# How grid phase error responds to cell, angle, wavelength and path

A plan-view model of a silicon nitride waveguide grating is solved at 1550 nm on square cells of 20 nm. A plane wave crosses a uniform section of length $L=$ 0.1 mm along a grid axis. The film enters through an assumed effective index $n=$ 1.8, held fixed throughout.

**Question.** How does the numerical phase error change if one of these is changed?

1. The cell shrinks to 10 nm.
2. The wave travels at 45° to the grid axis.
3. The wavelength drops to 775 nm.
4. The path grows to 0.2 mm.

## The result needed

The scalar field obeys $\nabla^2u+k^2u=0$ with real $k=2\pi n/\lambda$. The five-point scheme replaces it by

$$\frac{u_{i+1,j}+u_{i-1,j}+u_{i,j+1}+u_{i,j-1}-4u_{i,j}}{h^2}+k^2u_{i,j}=0 .$$

Insert $u=e^{iK(x\cos a+y\sin a)}$, where $K$ is the numerical wavenumber and $a$ the angle to the grid axis:

$$4\sin^2\!\frac{Kh\cos a}{2}+4\sin^2\!\frac{Kh\sin a}{2}=(kh)^2 .$$

Since $\sin^2x<x^2$ for $x>0$, the left side is smaller than $(Kh)^2$, so $K>k$: the numerical wave gathers too much phase. For small $kh$, expanding the sines gives

$$(Kh)^2-\frac{(Kh)^4}{12}\,(\cos^4a+\sin^4a)+O\big((Kh)^6\big)=(kh)^2 .$$

Replacing $(Kh)^4$ by $(kh)^4$ changes terms of sixth order. Taking the square root then gives

$$K\approx k\left[1+\frac{(kh)^2}{24}(\cos^4a+\sin^4a)\right].$$

The excess phase over the path is therefore

$$\Delta\phi=(K-k)L\approx\frac{k^3h^2L}{24}(\cos^4a+\sin^4a).$$

## Prediction by reasoning

1. **Smaller cell.** The error scales as $h^2$. Halving $h$ cuts it to 1/4.
2. **Diagonal travel.** Each axis sees the wavenumber reduced by $1/\sqrt2$. The fourth powers add to $1/4+1/4$, so the error falls to 1/2.
3. **Shorter wavelength.** Halving $\lambda$ doubles $k$. The relative error rises fourfold, and the path holds twice as many wavelengths. The phase error rises by a factor of 8.
4. **Longer path.** $K-k$ is constant in a uniform section, so doubling $L$ doubles the error.

In all four cases $\Delta\phi$ stays positive.

## Check by calculation

The "full" column solves the sine equation for $K$ numerically. The last column divides each full value by the starting one.

| Case | Leading order (rad) | Full (rad) | Ratio |
|---|---|---|---|
| Start | 0.647 | 0.649 | 1 |
| Smaller cell | 0.162 | 0.162 | 0.250 |
| Diagonal travel | 0.324 | 0.324 | 0.499 |
| Shorter wavelength | 5.18 | 5.23 | 8.06 |
| Longer path | 1.29 | 1.30 | 2 |

The shorter wavelength has the largest $kh$ in the table. There the leading-order phase lies 0.961% below the full one.

## Choosing the cell for the shorter wavelength

At fixed $n$, $L$ and $a$, constant leading-order phase error requires constant $k^3h^2$, hence $h\propto\lambda^{3/2}$. At 775 nm the cell must shrink to 7.07 nm to restore the starting error. Keeping the same number of cells per wavelength would give 10 nm and leave twice the starting phase error, because the path holds twice as many wavelengths.

The cell size $h$ is varied in the plot of the full phase error at both wavelengths, for travel along a grid axis with $L=$ 0.1 mm and $n=$ 1.8 held fixed. The error grows with $h$ on both curves, and at equal $h$ it is larger for the shorter wavelength. The curve for 775 nm comes down to the starting error close to the restoring cell of 7.07 nm.

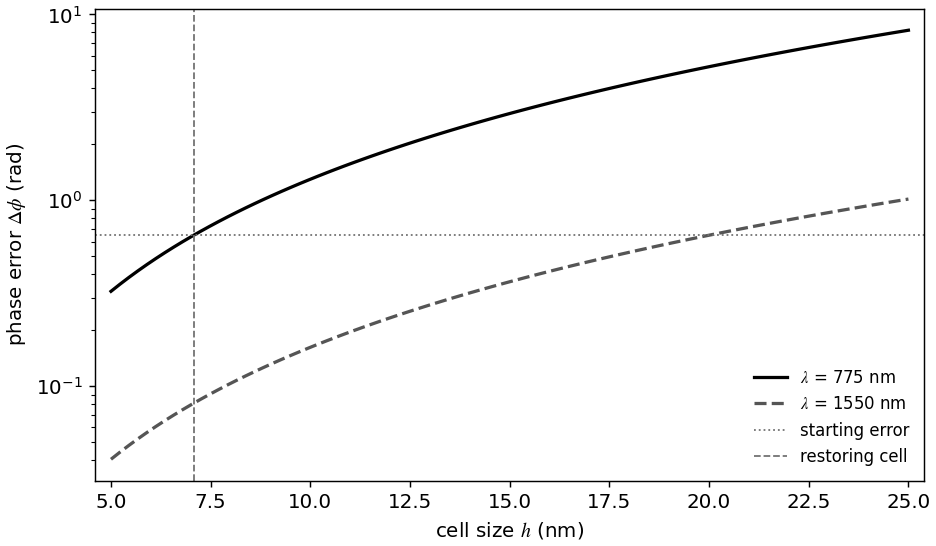

